Dear colleague,

A two-level atom driven by a pulse with a hyperbolic-secant envelope is left with an excitation probability that is the product of a function of the pulse area and a function of the detuning. I derive this result below, use it to find a pulse that crosses a Doppler-broadened vapour without loss, and then put in numbers for a model of your rubidium cell.

## 1. Premises and conventions

1. The atom has a ground state $|g\rangle$ of energy zero and an excited state $|e\rangle$ of energy $\hbar\omega_0$.
2. The field is classical and linearly polarised, $E(t)=\mathcal E(t)\cos\omega t$, with a real envelope and a constant carrier frequency. It couples through the energy $-\hat dE$. The dipole operator has no diagonal elements, and the phase of $|e\rangle$ is chosen so that $\hat d=-d\,(|e\rangle\langle g|+|g\rangle\langle e|)$ with $d>0$.
3. Terms oscillating at $\omega+\omega_0$ are dropped from the equations of motion (the rotating-wave approximation).
4. The evolution is unitary: the model has no spontaneous emission and no collisions.
5. The atom is in $|g\rangle$ as $t\to-\infty$.

I define the Rabi frequency as $\Omega=d\mathcal E/\hbar$ and the detuning as $\Delta=\omega_0-\omega$. Both are angular frequencies. The pulse and its area $A$ are

$$\Omega(t)=\Omega_0\,\mathrm{sech}\frac tT,\qquad A=\int_{-\infty}^{\infty}\Omega\,dt=\pi\Omega_0T, \tag{1}$$

with $\Omega_0>0$ and $T>0$. The factor $\pi$ follows because $\arctan(\sinh\tau)$ is an antiderivative of $\mathrm{sech}\,\tau$. The intensity is proportional to $\mathrm{sech}^2(t/T)$, so its full width at half maximum is $2T\ln(1+\sqrt2)$.

By premises 1 and 2 the Hamiltonian is

$$H=\hbar\omega_0|e\rangle\langle e|+\hbar\Omega(t)\cos\omega t\,\big(|e\rangle\langle g|+|g\rangle\langle e|\big).$$

Write the state as $|\psi\rangle=a|g\rangle+b\,e^{-i\omega_0t}|e\rangle$. The Schrödinger equation becomes $i\dot a=\Omega\cos\omega t\,e^{-i\omega_0t}b$ and $i\dot b=\Omega\cos\omega t\,e^{i\omega_0t}a$. Splitting the cosine into two exponentials and applying premise 3 leaves

$$i\dot a=\tfrac12\Omega\,e^{-i\Delta t}\,b,\qquad i\dot b=\tfrac12\Omega\,e^{i\Delta t}\,a. \tag{2}$$

The coupling matrix is Hermitian, so $|a|^2+|b|^2=1$ at all times. It follows that $|\dot a|$ and $|\dot b|$ are bounded by the integrable function $\Omega/2$, and both amplitudes have limits as $t\to\pm\infty$. Premise 5 is then the condition $a(-\infty)=1$, $b(-\infty)=0$, and the quantity we want is $P=|b(+\infty)|^2$.

## 2. Reduction to the hypergeometric equation

Introduce the dimensionless quantities

$$\tau=\frac tT,\qquad \alpha=\frac{\Omega_0T}{2}=\frac{A}{2\pi},\qquad \delta=\frac{\Delta T}{2}.$$

With a prime for $d/d\tau$, equations (2) read

$$ia'=\alpha\,\mathrm{sech}\,\tau\;e^{-2i\delta\tau}\,b,\qquad ib'=\alpha\,\mathrm{sech}\,\tau\;e^{2i\delta\tau}\,a. \tag{3}$$

Differentiate the first equation. The logarithmic derivative of $\mathrm{sech}\,\tau\,e^{-2i\delta\tau}$ is $-\tanh\tau-2i\delta$, and the second equation supplies $b'$. This eliminates $b$:

$$a''+(\tanh\tau+2i\delta)\,a'+\alpha^2\,\mathrm{sech}^2\tau\;a=0. \tag{4}$$

Now map the whole time axis onto the interval $0<z<1$ by

$$z=\tfrac12(1+\tanh\tau).$$

The distant past is $z\to0$, the pulse centre is $z=1/2$, and the distant future is $z\to1$. The functions in (3) and (4) become

$$\tanh\tau=2z-1,\qquad \mathrm{sech}^2\tau=4z(1-z),\qquad e^{2\tau}=\frac{z}{1-z}.$$

Since $dz/d\tau=2z(1-z)$, the chain rule gives

$$a'=2z(1-z)\,a_z,\qquad a''=4z(1-z)\big[z(1-z)\,a_{zz}+(1-2z)\,a_z\big],$$

where the subscript denotes $d/dz$. Insert these in (4) and divide by $4z(1-z)$. The coefficient of $a_z$ is $(1-2z)+\tfrac12(2z-1)+i\delta$, so

$$z(1-z)\,a_{zz}+(\gamma-z)\,a_z+\alpha^2a=0,\qquad \gamma=\tfrac12+i\delta. \tag{5}$$

Compare this with Gauss's hypergeometric equation,

$$z(1-z)\,w_{zz}+\big[r-(p+q+1)z\big]w_z-pq\,w=0.$$

The two agree for $p=\alpha$, $q=-\alpha$ and $r=\gamma$. The solution of Gauss's equation that is regular at the origin and equals 1 there is

$$F(p,q;r;z)=\sum_{j=0}^{\infty}\frac{(p)_j(q)_j}{(r)_j\,j!}\,z^j,\qquad |z|<1,$$

with $(p)_0=1$ and $(p)_j=p(p+1)\cdots(p+j-1)$.

I shall use three standard properties of $F$, each for $r$ different from zero and the negative integers. They are the derivative rule, Euler's transformation and Gauss's summation theorem:

$$\frac{d}{dz}F(p,q;r;z)=\frac{pq}{r}\,F(p+1,q+1;r+1;z),$$

$$F(p,q;r;z)=(1-z)^{r-p-q}\,F(r-p,r-q;r;z),$$

$$F(p,q;r;1)=\frac{\Gamma(r)\,\Gamma(r-p-q)}{\Gamma(r-p)\,\Gamma(r-q)}\qquad\text{for }\mathrm{Re}\,(r-p-q)>0.$$

The reciprocal $1/\Gamma$ is zero at the poles of $\Gamma$. Complex powers of $z$ and $1-z$ are defined with the real logarithm, since both bases are positive.

## 3. The initial condition

The real part of $\gamma$ is $1/2$, so $\gamma$ is not an integer and the general solution of (5) is

$$a=C_1F(\alpha,-\alpha;\gamma;z)+C_2\,z^{1-\gamma}F(1-\gamma+\alpha,\,1-\gamma-\alpha;\,2-\gamma;\,z).$$

The second term has a modulus of order $z^{1/2}$ as $z\to0$. The condition $a(-\infty)=1$ therefore fixes $C_1=1$ and leaves $C_2$ open.

To fix $C_2$ we need $b$. Solve the first of equations (3) for it, using $\mathrm{sech}\,\tau=2\sqrt{z(1-z)}$ and $e^{2i\delta\tau}=[z/(1-z)]^{i\delta}$:

$$b=\frac{i}{\alpha}\,z^{\gamma}(1-z)^{1-\gamma}\,a_z. \tag{6}$$

The $C_1$ term has a finite derivative at $z=0$, so its contribution to $b$ vanishes there. The derivative of the $C_2$ term starts with $C_2(1-\gamma)z^{-\gamma}$, which cancels the factor $z^\gamma$ and gives $b(-\infty)=iC_2(1-\gamma)/\alpha$. The condition $b(-\infty)=0$ thus requires $C_2=0$, and

$$a=F(\alpha,-\alpha;\gamma;z). \tag{7}$$

Equation (6) and the derivative rule now give

$$b=-\frac{i\alpha}{\gamma}\,z^\gamma(1-z)^{1-\gamma}F(1+\alpha,1-\alpha;1+\gamma;z).$$

For this $F$ the exponent in Euler's transformation is $(1+\gamma)-2=\gamma-1$. The transformation therefore removes the power of $1-z$:

$$b=-\frac{i\alpha}{\gamma}\,z^\gamma\,F(\gamma-\alpha,\gamma+\alpha;1+\gamma;z). \tag{8}$$

Equations (7) and (8) give the state at every instant of the pulse.

## 4. The state after the pulse

Let $z\to1$. In (8) the combination $r-p-q$ equals $1-\gamma$, whose real part is $1/2$, so Gauss's theorem applies. With $\Gamma(1+\gamma)=\gamma\,\Gamma(\gamma)$ it gives

$$b(+\infty)=-i\alpha\,\frac{\Gamma(\gamma)\,\Gamma(1-\gamma)}{\Gamma(1+\alpha)\,\Gamma(1-\alpha)}.$$

The reflection formula $\Gamma(w)\Gamma(1-w)=\pi/\sin\pi w$ evaluates both products. Since $\sin\pi\gamma=\sin(\pi/2+i\pi\delta)=\cosh\pi\delta$,

$$\Gamma(\gamma)\Gamma(1-\gamma)=\frac{\pi}{\cosh\pi\delta},\qquad \frac{1}{\Gamma(1+\alpha)\Gamma(1-\alpha)}=\frac{\sin\pi\alpha}{\pi\alpha}.$$

In (7) the combination $r-p-q$ equals $\gamma$, so Gauss's theorem applies there too. The final amplitudes are

$$a(+\infty)=\frac{\Gamma(\gamma)^2}{\Gamma(\gamma-\alpha)\,\Gamma(\gamma+\alpha)},\qquad b(+\infty)=-i\,\frac{\sin\pi\alpha}{\cosh\pi\delta}. \tag{9}$$

Taking the squared modulus of $b(+\infty)$ and restoring the physical variables gives the Rosen–Zener formula:

$$\boxed{P=\sin^2\!\left(\frac{\pi\Omega_0T}{2}\right)\mathrm{sech}^2\!\left(\frac{\pi\Delta T}{2}\right)} \tag{10}$$

Under premises 1 to 5 it holds for every positive $\Omega_0$ and $T$ and every real $\Delta$.

The first factor is $\sin^2(A/2)$ and sets the height of the line that you would record by scanning the detuning. The second sets its shape. Whenever the height is nonzero, the full width at half maximum in $\Delta$ is

$$\Delta_{\mathrm{FWHM}}=\frac{4\ln(1+\sqrt2)}{\pi T}. \tag{11}$$

This width does not contain $\Omega_0$, so raising the field at fixed $T$ does not broaden the line of final populations.

The line rises and falls with the pulse area but keeps its shape, as the figure shows by plotting (10) against $\Delta T$ for four areas at fixed $T$. For $A=\pi/3$, $\pi$ and $3\pi/2$ the heights are 1/4, 1 and 1/2, yet all three curves drop to half their height at the same two marked detunings, $\Delta T=\pm$0.561. For $A=2\pi$ the line vanishes altogether.

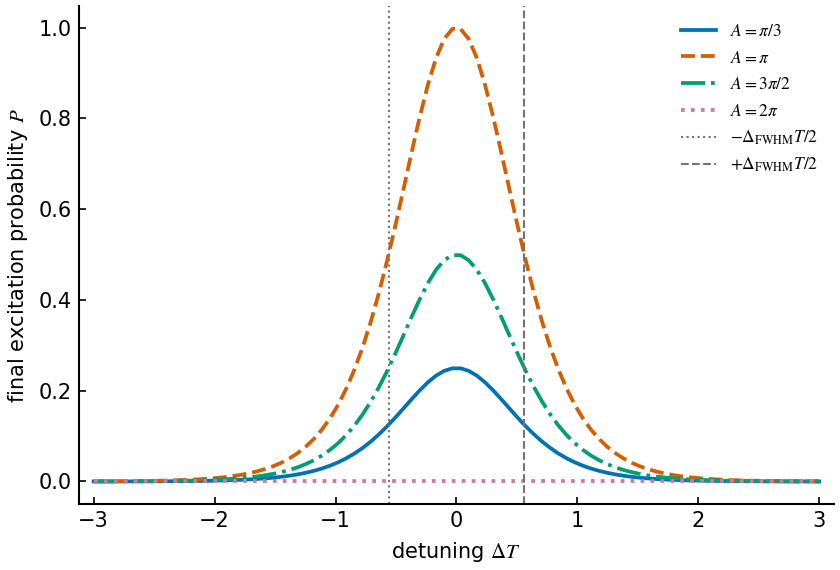

## 5. Three checks

**Normalisation.** Because $\gamma^*=1-\gamma$, the six gamma functions of $a(+\infty)$ and its conjugate, counting each square once, pair up under the reflection formula:

$$|a(+\infty)|^2=\frac{\sin\pi(\gamma-\alpha)\,\sin\pi(\gamma+\alpha)}{\sin^2\pi\gamma}=1-\frac{\sin^2\pi\alpha}{\cosh^2\pi\delta}=1-P.$$

The middle step uses $\sin(X-Y)\sin(X+Y)=\sin^2X-\sin^2Y$.

**Resonance.** At $\Delta=0$, substitution shows that (2) is solved by $a=\cos(\vartheta/2)$ and $b=-i\sin(\vartheta/2)$, where $\vartheta(t)$ is the area accumulated up to time $t$. Hence $b(+\infty)=-i\sin(A/2)$, in agreement with (9).

**Weak field.** To first order in $\alpha$ we may set $a=1$ in the second of equations (3). The substitution that led to (5) turns the resulting Fourier integral into Euler's beta integral:

$$b(+\infty)\simeq-i\alpha\int_{-\infty}^{\infty}\mathrm{sech}\,\tau\;e^{2i\delta\tau}d\tau=-i\alpha\int_0^1z^{\gamma-1}(1-z)^{-\gamma}dz=-\frac{i\pi\alpha}{\cosh\pi\delta}.$$

This is the first term of (9) in powers of $\alpha$. It also identifies the detuning factor in (10) as the power spectrum of the envelope, normalised to 1 at its centre.

## 6. Pulses of area $2\pi n$

The detuning factor in (10) has no real zero. The excitation therefore vanishes if and only if $\sin(A/2)=0$, that is, for

$$A=2\pi n,\qquad \Omega_0T=2n,\qquad n=1,2,3,\dots \tag{12}$$

The detuning does not appear in this condition. **A sech pulse of area $2\pi n$ returns the whole population to the ground state at any detuning.**

The detuning survives in the phase of the returned amplitude. Put $\alpha=n$ in (9) and apply $\Gamma(w+1)=w\Gamma(w)$ repeatedly:

$$a(+\infty)=\prod_{j=1}^{n}\frac{\gamma-j}{\gamma+j-1}=\prod_{j=1}^{n}\frac{\Delta T+i(2j-1)}{\Delta T-i(2j-1)}. \tag{13}$$

Each factor is a complex number divided by its conjugate and has modulus 1. On resonance the product is $(-1)^n$.

For $n=1$ the series (7) stops after its second term, so $a=1-z/\gamma$. With (6) this gives

$$a=\frac{i\Delta T-\tanh\tau}{1+i\Delta T},\qquad b=-\frac{i\,e^{i\Delta t}\,\mathrm{sech}\,\tau}{1+i\Delta T},\qquad |b|^2=\frac{\mathrm{sech}^2\tau}{1+\Delta^2T^2}. \tag{14}$$

During a $2\pi$ pulse the excited population thus follows the intensity, with the same time dependence at every detuning.

To find how the atom acts back on the field we need its mean dipole moment,

$$\langle\psi|\hat d|\psi\rangle=-d\,(s\,e^{-i\omega t}+\text{c.c.}),\qquad s=a^*b\,e^{-i\Delta t}.$$

For any real envelope, the second of equations (2) gives

$$\frac{d|b|^2}{dt}=-\Omega\,\mathrm{Im}\,s. \tag{15}$$

For the $2\pi$ pulse, (14) gives

$$s=\frac{(-\Delta T+i\tanh\tau)\,\mathrm{sech}\,\tau}{1+\Delta^2T^2}. \tag{16}$$

## 7. Self-induced transparency

For the vapour I add three premises.

6. The field is a plane wave $\mathcal E(x,t)\cos\theta$, with $\theta=\omega t-kx$, $k=\omega/c$ and $\omega=\omega_0$. It drives $N$ independent atoms per unit volume, each of which feels the macroscopic field.
7. The atoms, of mass $m$, have a Maxwell velocity distribution at temperature $\Theta$. Their motion enters through the first-order Doppler shift, and their displacement is ignored in the envelope.
8. The envelope varies slowly: second derivatives of $\mathcal E$ and derivatives of the polarisation envelope are dropped from the wave equation. Reflected waves are omitted.

An atom with velocity $v$ along $x$ sees the frequency $\omega-kv$, so its detuning is $\Delta=kv$. The detunings have the Gaussian distribution

$$f(\Delta)=\frac{e^{-\Delta^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},\qquad \sigma=k\sqrt{\frac{k_B\Theta}{m}},$$

and from here on angle brackets denote an average over $f$. Shifting the carrier phase or the arrival time of the pulse multiplies $b$ by a constant phase factor. The quantity $s$, referred to the local carrier $e^{-i\theta}$, keeps its form, with $\tau$ measured from the local pulse centre.

The polarisation is $\mathcal P=-Nd\,(\langle s\rangle e^{-i\theta}+\text{c.c.})$. Insert it in the wave equation $\partial_x^2E-c^{-2}\partial_t^2E=\mu_0\partial_t^2\mathcal P$ and collect the coefficients of $e^{-i\theta}$ under premise 8:

$$ik\left(\partial_x+\frac1c\,\partial_t\right)\mathcal E=\mu_0\omega^2Nd\,\langle s\rangle.$$

If $(a,b)$ solves (2) at detuning $\Delta$, then $(a^*,-b^*)$ solves it at $-\Delta$ with the same initial condition. Hence $s(-\Delta)=-s(\Delta)^*$. Since $f$ is even, $\langle s\rangle$ is purely imaginary, and a real envelope stays real. Multiplying by $d/(ik\hbar)$ gives

$$\left(\partial_x+\frac1c\,\partial_t\right)\Omega=\kappa\,\mathrm{Im}\langle s\rangle,\qquad \kappa=\frac{Nd^2\omega}{\varepsilon_0\hbar c}. \tag{17}$$

**Energy loss.** Multiply (17) by $2\Omega$, integrate over time and use (15). The time derivative integrates to zero for a pulse that vanishes at both ends, which leaves

$$\frac{d}{dx}\int_{-\infty}^{\infty}\Omega^2\,dt=-2\kappa\,\langle P\rangle.$$

The integral on the left is proportional to the pulse energy per unit area. At a plane where the pulse has the form (1), such as the entrance of the cell, it equals $2\Omega_0^2T$. By (10), the fractional energy loss per unit length at that plane is

$$\beta=\frac{\kappa\langle P\rangle}{\Omega_0^2T}=\beta_0\,\frac{\sin^2(A/2)}{(A/2)^2},\qquad \beta_0=\frac{\pi^2}{4}\,\kappa TS,\qquad S=\left\langle\mathrm{sech}^2\frac{\pi\Delta T}{2}\right\rangle. \tag{18}$$

Here $\beta_0$ is the weak-pulse limit. The loss vanishes for the areas (12), whatever the Doppler width.

**A pulse that keeps its shape.** For the loss to vanish throughout the cell, it is sufficient that the pulse remain a $2\pi$ sech pulse. Try

$$\Omega(x,t)=\frac2T\,\mathrm{sech}\,\tau,\qquad \tau=\frac{t-x/u}{T},$$

with a velocity $u$ to be found. Every atom then sees a $2\pi$ pulse, so (16) holds at every $x$, and (17) becomes

$$\left(\frac1u-\frac1c\right)\frac{2}{T^2}\,\mathrm{sech}\,\tau\tanh\tau=\kappa J\,\mathrm{sech}\,\tau\tanh\tau,\qquad J=\left\langle\frac{1}{1+\Delta^2T^2}\right\rangle.$$

The two sides have the same dependence on $\tau$. The trial pulse therefore solves the coupled equations of field and atoms, provided that

$$\frac1u=\frac1c+\frac{\kappa T^2J}{2}. \tag{19}$$

This propagation without loss or change of shape, established under premises 1 to 8, is self-induced transparency.

To evaluate $J$, write $1/(1+\Delta^2T^2)=\int_0^\infty e^{-w}\cos(\Delta Tw)\,dw$. The Gaussian average of the cosine is $e^{-\rho^2w^2/2}$, with $\rho=\sigma T$. Completing the square in the exponent gives

$$J=\sqrt{\frac\pi2}\;\frac1\rho\,\exp\!\left(\frac{1}{2\rho^2}\right)\mathrm{erfc}\!\left(\frac{1}{\sqrt2\,\rho}\right). \tag{20}$$

The velocity also tells you where the energy is. By (14) the atoms hold the energy density $N\hbar\omega J\,\mathrm{sech}^2\tau$, while the field holds the cycle-averaged density $\varepsilon_0\mathcal E^2/2=2\varepsilon_0\hbar^2\,\mathrm{sech}^2\tau/(dT)^2$. Their ratio is $c\kappa T^2J/2$, which equals $c/u-1$ by (19). The atoms therefore carry the fraction $1-u/c$ of the total.

## 8. Numbers for a model rubidium cell

Take atoms of mass 85 amu at 350 K, a cell of length 5 cm, and a pulse with $T$ = 1 ns. For the two-level model I assume a transition wavelength of 800 nm, a dipole matrix element of 2 × 10⁻²⁹ C m and a density of 10¹¹ cm⁻³. These three are round assumed parameters, so the results below belong to the model and are not data on rubidium.

The intensity has a full width at half maximum of 1.76 ns. By (11) the excitation line of a single atom has the full width $\Delta_{\mathrm{FWHM}}/2\pi$ = 179 MHz. The Doppler distribution has the standard deviation $\sigma/2\pi$ = 231 MHz, which makes $\rho$ = 1.45. Numerical quadrature gives $S$ = 0.326, and (20) gives $J$ = 0.537.

The coupling constant in (17) is $\kappa$ = 3.36 × 10¹¹ m⁻¹ s⁻¹. The weak-pulse loss at the entrance is then $\beta_0$ = 2.70 cm⁻¹, so the cell is 13.5 times as long as $1/\beta_0$. Equations (10) and (18) give the following values at the entrance.

| Area $A$ | $P$ at $\Delta=0$ | $P$ at $\Delta=\sigma$ | $\langle P\rangle$ | $\beta$ (cm⁻¹) |
|---|---|---|---|---|
| $\pi/2$ | 1/2 | 0.0204 | 0.163 | 2.19 |
| $\pi$ | 1 | 0.0408 | 0.326 | 1.10 |
| $2\pi$ | 0 | 0 | 0 | 0 |
| $3\pi$ | 1 | 0.0408 | 0.326 | 0.122 |
| $4\pi$ | 0 | 0 | 0 | 0 |

For the $2\pi$ pulse you need $\Omega_0=2/T$, that is, $\Omega_0/2\pi$ = 318 MHz. The peak field is $\mathcal E_0=2\hbar/(dT)$ = 10.5 kV/m, and the peak intensity is $I_0=\varepsilon_0c\,\mathcal E_0^2/2$ = 14.8 W/cm². The energy per unit area is $2I_0T$ = 29.5 nJ/cm².

At the centre of this pulse a resonant atom is fully excited, an atom with $\Delta=\sigma$ has the excited population 0.321, and the average over the vapour is $J$ = 0.537. After the pulse all of them are back in the ground state. By (13) the resonant atom has acquired the phase $\pi$, and the atom with $\Delta=\sigma$ the phase $2\arctan(1/\rho)$ = 1.21 rad.

Equation (19) gives $c/u$ = 28.1, so the atoms hold 96.4 per cent of the energy of the travelling pulse. Its length scale in the vapour is $uT$ = 1.07 cm. It leaves the cell with the shape and energy with which it entered, later than a pulse in vacuum by 4.52 ns.